# Time steps in a precipitate-coarsening code

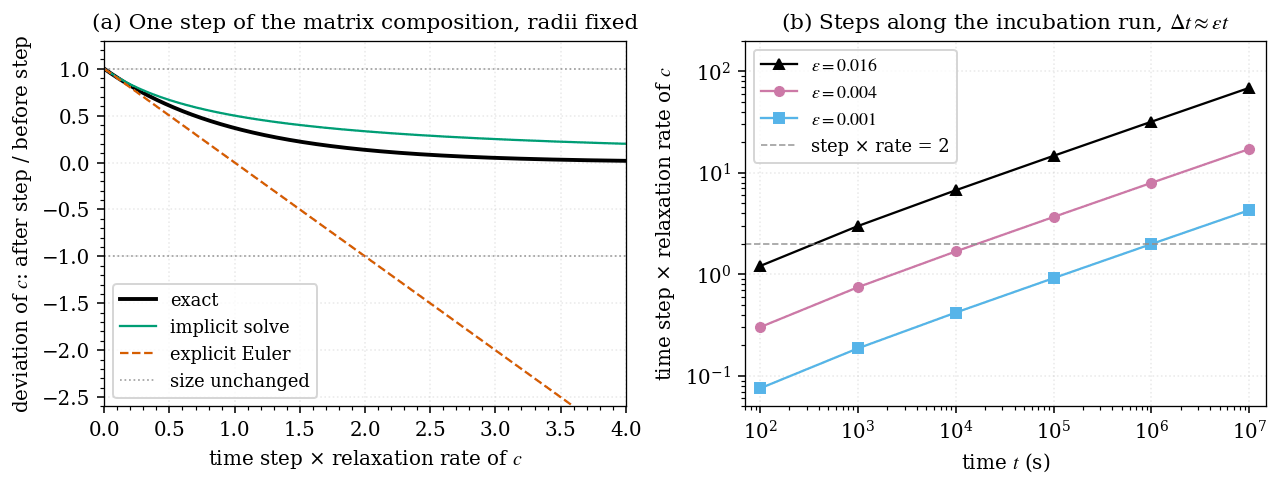

**Description.** Two panels sit side by side. Their shared quantity is the time step multiplied by the relaxation rate of $c$, the solute fraction in the matrix around the precipitates.

In the left panel this product runs from 0 to 4 horizontally. The vertical axis gives the fraction of a deviation in $c$ that is left after one step. All three curves start at 1. The exact black curve decays almost to zero; the teal implicit curve stays above it, ending near 0.2. The dashed orange line, explicit Euler, falls straight through zero at a product of 1 and leaves the frame at the bottom. Dotted lines at 1 and −1 mark deviations of unchanged size.

In the right panel the product is vertical and time horizontal, from $10^2$ to $10^7$ s, both logarithmic. Three nearly parallel lines rise to the right: black on top ($\varepsilon=0.016$), pink (0.004), light blue (0.001). A grey dashed line marks a product of 2. Black crosses it before $10^3$ s, pink soon after $10^4$ s, light blue at about $10^6$ s.

**Meaning.** The setting $\varepsilon$ makes each step a nearly fixed fraction of the elapsed time. As the model alloy coarsens, relaxation slows, but the steps lengthen faster, so every line climbs.

To see what $\varepsilon$ does, read the three markers at $10^4$ s and carry their heights to the left panel's horizontal axis. Light blue, near 0.4, lands where the three curves still run close together. Pink, near 1.7, lands where orange is below zero but above −1: explicit Euler reverses the deviation, yet shrinks it. Black, near 7, lies off the panel, far beyond where orange passes −1: explicit Euler would enlarge the deviation at every such step.

The teal curve never leaves the band between zero and 1, so the implicit solve shrinks deviations at any product, though less than the exact decay does.

This stability holds for $c$ with particle radii fixed, in the dilute limit. The full code still updates radii using coefficients from the start of each step, so $\varepsilon$ must stay small for accuracy.